# The emission factor in surface-enhanced Raman scattering: margin notes

**Premises.** Units are SI, fields vary as $e^{-i\omega t}$, and a dot product implies no complex conjugation. The structure is finite, linear, local and non-magnetic, with a symmetric relative permittivity tensor $\varepsilon(\mathbf r,\omega)$ that may be complex. It lies in a uniform lossless host of relative permittivity $\varepsilon_h$, where $k=\sqrt{\varepsilon_h}\,\omega/c$. It may stand above a perfectly conducting plane $z=0$, the mirror. The Raman scatterer is a point dipole at $\mathbf r_0$ in the host. Subscripts L and S mark the laser and Stokes waves.

## 1. Beside "by reciprocity"

**Problem.** Dipoles $\mathbf p_1$ at $\mathbf r_1$ and $\mathbf p_2$ at $\mathbf r_2$ oscillate at the same frequency. Each separately produces the fields $\mathbf E_j,\mathbf H_j$. Show that

$$\mathbf p_1\cdot\mathbf E_2(\mathbf r_1)=\mathbf p_2\cdot\mathbf E_1(\mathbf r_2).\tag{1}$$

**Solution.** Maxwell's equations read $\nabla\times\mathbf E_j=i\omega\mu_0\mathbf H_j$ and $\nabla\times\mathbf H_j=-i\omega\varepsilon_0\varepsilon\cdot\mathbf E_j+\mathbf J_j$, with $\mathbf J_j=-i\omega\mathbf p_j\delta(\mathbf r-\mathbf r_j)$. They give

$$\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)=i\omega\varepsilon_0(\mathbf E_1\cdot\varepsilon\cdot\mathbf E_2-\mathbf E_2\cdot\varepsilon\cdot\mathbf E_1)+\mathbf E_2\cdot\mathbf J_1-\mathbf E_1\cdot\mathbf J_2 .$$

The bracket on the right vanishes because $\varepsilon$ is symmetric. Integrate over a large ball of radius $R$, or over its upper half if the mirror is present. The mirror contributes no flux, since tangential $\mathbf E$ vanishes there. On the distant surface, with normal $\mathbf n$, both fields are transverse outgoing waves, $\mathbf H_j=\varepsilon_0c\sqrt{\varepsilon_h}\,\mathbf n\times\mathbf E_j$. Both cross products then equal $\varepsilon_0c\sqrt{\varepsilon_h}\,(\mathbf E_1\cdot\mathbf E_2)\mathbf n$ at order $R^{-2}$ and cancel. The flux tends to zero, and the two source terms leave (1).

No step required a real $\varepsilon$, so (1) holds for absorbing metals. It concerns a single frequency and does not connect $\omega_L$ with $\omega_S$.

## 2. Beside "emission is enhanced like absorption"

**Problem.** A dipole $\mathbf p$ at $\mathbf r_0$ produces, together with the structure, the far field $\mathbf A(\mathbf n)e^{ikR}/R$ at $R\mathbf n$. An analyser selects the unit polarisation $\mathbf e\perp\mathbf n$ and thus the amplitude $\mathbf e^*\cdot\mathbf A$. Express this amplitude through an illumination problem.

**Solution.** Define $\mathbf f(\omega;\mathbf n,\mathbf u)$ as the total field at $\mathbf r_0$ when the unit plane wave $\mathbf u\,e^{-ik\mathbf n\cdot\mathbf r}$ arrives *from* the direction $\mathbf n$. This dimensionless vector includes the reflected and scattered fields.

Place a probe dipole $\mathbf p_2=p_2\mathbf e^*$ at $R\mathbf n$. As $R\to\infty$, $|\mathbf r-R\mathbf n|-R\to-\mathbf n\cdot\mathbf r$, so its direct field near the structure becomes

$$Cp_2\frac{e^{ikR}}{R}\,\mathbf e^*e^{-ik\mathbf n\cdot\mathbf r},\qquad C=\frac{k^2}{4\pi\varepsilon_0\varepsilon_h}=\frac{\omega^2}{4\pi\varepsilon_0c^2}.$$

This is a plane wave, and by linearity $\mathbf E_2(\mathbf r_0)=Cp_2(e^{ikR}/R)\,\mathbf f(\omega;\mathbf n,\mathbf e^*)$. Inserting it in (1) and cancelling $p_2e^{ikR}/R$ gives

$$\mathbf e^*\cdot\mathbf A(\mathbf n)=C\,\mathbf p\cdot\mathbf f(\omega;\mathbf n,\mathbf e^*).\tag{2}$$

The analysed power per solid angle is $\tfrac12\varepsilon_0c\sqrt{\varepsilon_h}\,|\mathbf e^*\cdot\mathbf A|^2$, or

$$\frac{dP}{d\Omega}=\frac{\sqrt{\varepsilon_h}\,\omega^4}{32\pi^2\varepsilon_0c^3}\,\bigl|\mathbf p\cdot\mathbf f(\omega;\mathbf n,\mathbf e^*)\bigr|^2.\tag{3}$$

The auxiliary wave comes from the detector, at the emitted frequency, with the conjugate polarisation. The vector $\mathbf f$ itself is not conjugated.

## 3. Beside "the two factors multiply"

**Problem.** A laser of amplitude $E_L$ and unit polarisation $\mathbf e_L$ arrives from $\mathbf n_L$. Stokes light is detected along $\mathbf n_S$ with polarisation $\mathbf e_S$. Find the enhancement factor EF relative to the same scatterer, identically oriented, in the unbounded host. Assume that the structure leaves the Raman tensor $\alpha$ unchanged and that the Stokes field does not act back on the dipole.

**Solution.** Write

$$\mathbf f_L=\mathbf f(\omega_L;\mathbf n_L,\mathbf e_L),\qquad \mathbf f_S=\mathbf f(\omega_S;\mathbf n_S,\mathbf e_S^*).$$

The Stokes dipole is $\mathbf p=E_L\,\alpha\cdot\mathbf f_L$, so the power (3) is proportional to $|\mathbf f_S\cdot\alpha\cdot\mathbf f_L|^2$. In the unbounded host, $\mathbf f_L$ and $\mathbf f_S$ reduce to $\mathbf e_L$ and $\mathbf e_S^*$ times phase factors. The prefactor of (3) cancels in the ratio:

$$\boxed{\mathrm{EF}=\frac{|\mathbf f_S\cdot\alpha\cdot\mathbf f_L|^2}{|\mathbf e_S^*\cdot\alpha\cdot\mathbf e_L|^2}}\tag{4}$$

The ratio is defined when the reference signal is nonzero. For real polarisation vectors the conjugate can be dropped.

## 4. Beside "the fourth power of the field"

**Problem.** Find sufficient conditions for $\mathrm{EF}=|\mathbf f|^4$, where $|\mathbf f|^2=\mathbf f^*\cdot\mathbf f$.

**Solution.** Take backscattering, $\mathbf n_S=\mathbf n_L$, one real polarisation $\mathbf e_S=\mathbf e_L=\mathbf e$, and the limit $\omega_S\to\omega_L$. The two illumination problems then coincide, $\mathbf f_S=\mathbf f_L=\mathbf f$, and

$$\mathrm{EF}=\frac{|\mathbf f\cdot\alpha\cdot\mathbf f|^2}{|\mathbf e\cdot\alpha\cdot\mathbf e|^2}.$$

The tensor remains, and three cases show its effect.

- If the structure preserves the polarisation, $\mathbf f=\kappa\mathbf e$, the tensor cancels and $\mathrm{EF}=|\kappa|^4=|\mathbf f|^4$.
- For isotropic $\alpha$, split $\mathbf f=\mathbf f'+i\mathbf f''$ into real and imaginary parts. Then $\mathrm{EF}=|\mathbf f\cdot\mathbf f|^2=|\mathbf f|^4-4|\mathbf f'\times\mathbf f''|^2$. This equals $|\mathbf f|^4$ for a linearly polarised local field and zero for a circular one.
- For $\alpha=\alpha_0\mathbf t\mathbf t$, with a real unit axis $\mathbf t$ parallel to $\mathbf f$, $\mathrm{EF}=|\mathbf f|^4/(\mathbf t\cdot\mathbf e)^4$. The fourth-power rule follows when the axis is also parallel to $\mathbf e$.

## 5. Beside "the mirror doubles the field"

**Problem.** Verify (2) for the bare mirror, with $\mathbf r_0=(0,0,z_0)$, $\mathbf n=(\sin\theta,0,\cos\theta)$ and $\mathbf e=(-\cos\theta,0,\sin\theta)$.

**Solution.** Put $\psi=kz_0\cos\theta$. At $\mathbf r_0$ the incident wave is $\mathbf e\,e^{-i\psi}$. The reflected wave, which cancels the tangential field at $z=0$, is $(\cos\theta,0,\sin\theta)e^{i\psi}$. Their sum is

$$\mathbf f=(2i\cos\theta\sin\psi,\;0,\;2\sin\theta\cos\psi).\tag{5}$$

In emission, $\mathbf p$ has the image $\mathbf p'=(-p_x,-p_y,p_z)$ at height $-z_0$. Hence

$$\mathbf e\cdot\mathbf A=C\,\mathbf e\cdot(\mathbf p\,e^{-i\psi}+\mathbf p'e^{i\psi})=C\,(2ip_x\cos\theta\sin\psi+2p_z\sin\theta\cos\psi),$$

which is $C\,\mathbf p\cdot\mathbf f$. For $kz_0\to0$, the field (5) becomes uniform and vertical, of strength $2\sin\theta$.

## 6. Beside "the field in the gap"

**Problem.** A neutral sphere of radius $a$ and scalar permittivity $\varepsilon$ has its centre on the $z$ axis at height $h=a+d$. The spacer of thickness $d$ has the permittivity of the host. In the quasi-static limit, where the fields near the sphere obey electrostatics, find $\mathbf f$ on the axis at $0<z_0<d$ for the illumination of Problem 5.

**Solution.** Use spherical coordinates $(r,\vartheta)$ about the centre, with $\vartheta=0$ pointing at the mirror. An applied potential $q_l(r/a)^lP_l(\cos\vartheta)$ induces the outer potential $b_l(a/r)^{l+1}P_l(\cos\vartheta)$, where $P_l$ is a Legendre polynomial. Continuity of the potential and of the normal displacement gives

$$b_l=-\beta_lq_l,\qquad \beta_l=\frac{l(\varepsilon-\varepsilon_h)}{l\varepsilon+(l+1)\varepsilon_h},\qquad l\ge1.$$

On the axis in the gap, the sphere and its image produce

$$\phi(z)=\sum_m b_m\left[\left(\frac a{h-z}\right)^{m+1}-\left(\frac a{h+z}\right)^{m+1}\right].\tag{6}$$

An axially symmetric potential is fixed by its values on the axis. With $s=h-z$, the binomial series expands the image term about the centre:

$$\left(\frac a{2h-s}\right)^{m+1}=\sum_l T_{lm}\left(\frac sa\right)^l,\qquad T_{lm}=\binom{l+m}{l}\left(\frac a{2h}\right)^{l+m+1}.$$

The constant term induces nothing on a neutral sphere. If $q_l$ now denotes the external drive, $b_l=-\beta_l(q_l-\sum_mT_{lm}b_m)$, that is,

$$\sum_mM_{lm}b_m=-q_l,\qquad M_{lm}=\frac{\delta_{lm}}{\beta_l}-T_{lm}.\tag{7}$$

A uniform vertical field $E_0$ has the potential $E_0(s-h)$, so $q_l=E_0a\,\delta_{l1}$ and $b_l=-E_0a\,(M^{-1})_{l1}$. Differentiating (6) gives the total field $E_0-\sum_lv_lb_l/a$ at $z_0$, with

$$v_l=(l+1)\left[\left(\frac a{h-z_0}\right)^{l+2}+\left(\frac a{h+z_0}\right)^{l+2}\right].$$

Problem 5 supplies $E_0=2\sin\theta$. Therefore

$$\mathbf f=2g(\omega)\sin\theta\,\hat{\mathbf z},\qquad g=1+\sum_lv_l\,(M^{-1})_{l1}.\tag{8}$$

## 7. Beside "the particle acts as an antenna"

**Problem.** Replace the illumination by a dipole $p\hat{\mathbf z}$ at $z_0$. Find its far field without using reciprocity.

**Solution.** On the axis above $z_0$, the dipole and its image produce the potential $K[(z-z_0)^{-2}+(z+z_0)^{-2}]$, with $K=p/(4\pi\varepsilon_0\varepsilon_h)$. Expanding in $s$ gives $q_l=Kv_l/a^2$, with the same $v_l$ as before. By (7), the sphere acquires the upward dipole moment

$$-4\pi\varepsilon_0\varepsilon_h\,a^2b_1=p\sum_l(M^{-1})_{1l}\,v_l .$$

Since $M$ is symmetric, so is its inverse, and this moment equals $(g-1)p$. Source, sphere and their two images carry the total moment $2gp$. It radiates $\mathbf e\cdot\mathbf A=2Cgp\sin\theta$, as (2) and (8) require. In this geometry reciprocity is the symmetry $M_{lm}=M_{ml}$.

## 8. Beside "a gold nanoparticle on a mirror"

**Problem.** Model the particle by a Drude sphere,

$$\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega(\omega+i\gamma)},$$

with the assumed parameters $\varepsilon_\infty$ = 10, $\hbar\omega_p$ = 9 eV, $\hbar\gamma$ = 0.1 eV and $a$ = 10 nm. Keep the perfect mirror and the quasi-static limit. The spacer is a model oxide with $d$ = 1 nm and an assumed $\varepsilon_h$ = 2, shared by the surroundings. The results belong to this model and are not values for real gold.

The scatterer sits at $z_0=d/2$, and $\hbar\omega_L$ = 2.2 eV. Find EF in backscattering at $\theta=\pi/3$, with both polarisations in the plane of incidence, for an isotropic tensor and for the axial tensor $\alpha_0\hat{\mathbf z}\hat{\mathbf z}$.

**Solution.** Write $g_L=g(\omega_L)$ and $g_S=g(\omega_S)$, where $\omega_S=\omega_L-2\pi c\tilde\nu$ for a Raman shift $\tilde\nu$. Inserting (8) in (4) gives

$$\mathrm{EF}=16\,|g_Lg_S|^2\sin^2\theta_L\sin^2\theta_S\,\frac{|\alpha_{zz}|^2}{|\mathbf e_S\cdot\alpha\cdot\mathbf e_L|^2}.$$

In backscattering the last fraction is $1$ for the isotropic tensor and $1/\sin^4\theta$ for the axial one. Thus

$$\mathrm{EF}_{\rm iso}=16\,|g_Lg_S|^2\sin^4\theta=|\mathbf f_L|^4\left|\frac{g_S}{g_L}\right|^2,\qquad \mathrm{EF}_{\rm ax}=16\,|g_Lg_S|^2.$$

Solving (7) with $l,m\le24$ gives $|g_L|$ = 145. Raising the cutoff to 30 changes $g_L$ by less than one part in a thousand. The excitation factor is $|\mathbf f_L|^2$ = 6.30 × 10⁴, so the fourth-power rule predicts 3.97 × 10⁹. The full result is:

| $\tilde\nu$ (cm⁻¹) | $\lvert g_S\rvert$ | Emission factor $\lvert\mathbf f_S\rvert^2$ | $\mathrm{EF}_{\rm iso}$ | $\mathrm{EF}_{\rm ax}$ | $\mathrm{EF}_{\rm iso}/\lvert\mathbf f_L\rvert^4$ |
|---|---|---|---|---|---|
| 0 | 145 | 6.30 × 10⁴ | 3.97 × 10⁹ | 7.06 × 10⁹ | 1 |
| 100 | 143 | 6.16 × 10⁴ | 3.88 × 10⁹ | 6.90 × 10⁹ | 0.977 |
| 500 | 93.2 | 2.61 × 10⁴ | 1.64 × 10⁹ | 2.92 × 10⁹ | 0.413 |
| 1500 | 36.7 | 4040 | 2.55 × 10⁸ | 4.53 × 10⁸ | 0.0641 |

The fourth-power rule errs in both directions. At zero shift the axial tensor exceeds it by the factor $16/9$, because its reference signal is reduced by $\sin^4\theta$. At 1500 cm⁻¹ the isotropic tensor reaches less than a fifth of it, because the emission factor is evaluated at $\omega_S$.

How does the error of the fourth-power rule depend on the backscattering angle $\theta$? The plot shows EF for the same gap and $\hbar\omega_L$ = 2.2 eV, at zero shift and at 1500 cm⁻¹: $\mathrm{EF}_{\rm iso}$ follows the $\sin^4\theta$ of the rule, so the shift lowers it by the same factor 0.0641 at every angle. $\mathrm{EF}_{\rm ax}$ is independent of $\theta$, so at zero shift it meets the rule only at grazing incidence, while at 1500 cm⁻¹ it exceeds the rule below about 30° and falls short of it at larger angles.

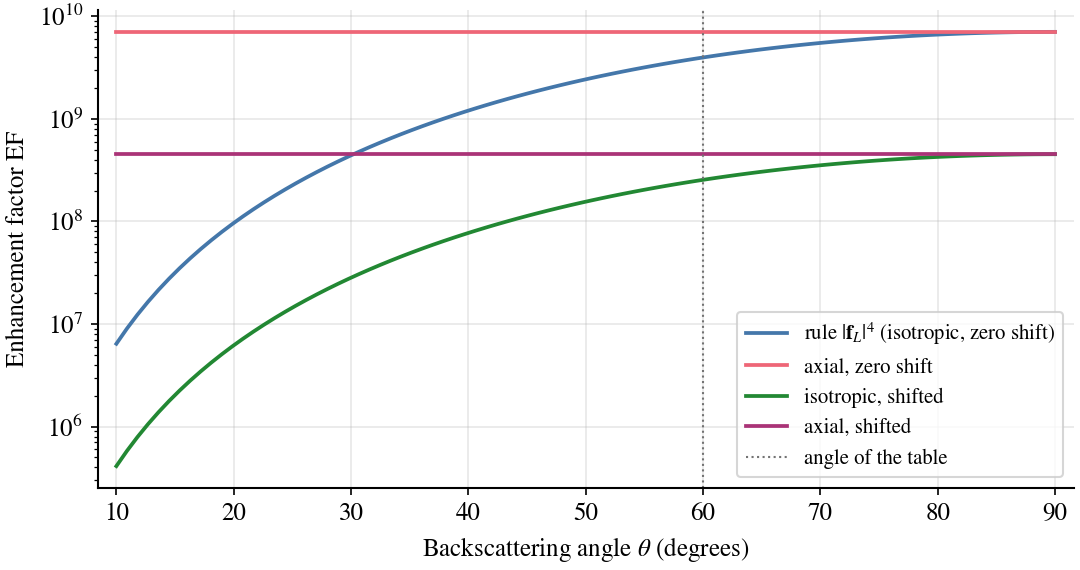

By axial symmetry, (8) holds for every azimuth when the direction $\mathbf n$ and the polarisation $\mathbf e$ of Problem 5 are rotated together about the $z$ axis. At zero shift, each detection direction on the cone $\theta_S=\theta_L$ therefore gives $|\mathbf f_S|^2=|\mathbf f_L|^2$, provided that $\mathbf e_L$ lies in the plane of $\mathbf n_L$ and $\hat{\mathbf z}$, and $\mathbf e_S$ in the plane of $\mathbf n_S$ and $\hat{\mathbf z}$. Backscattering with $\mathbf e_S^*=\mathbf e_L$ is sufficient for equal excitation and emission factors at zero shift, but in this gap it is not necessary.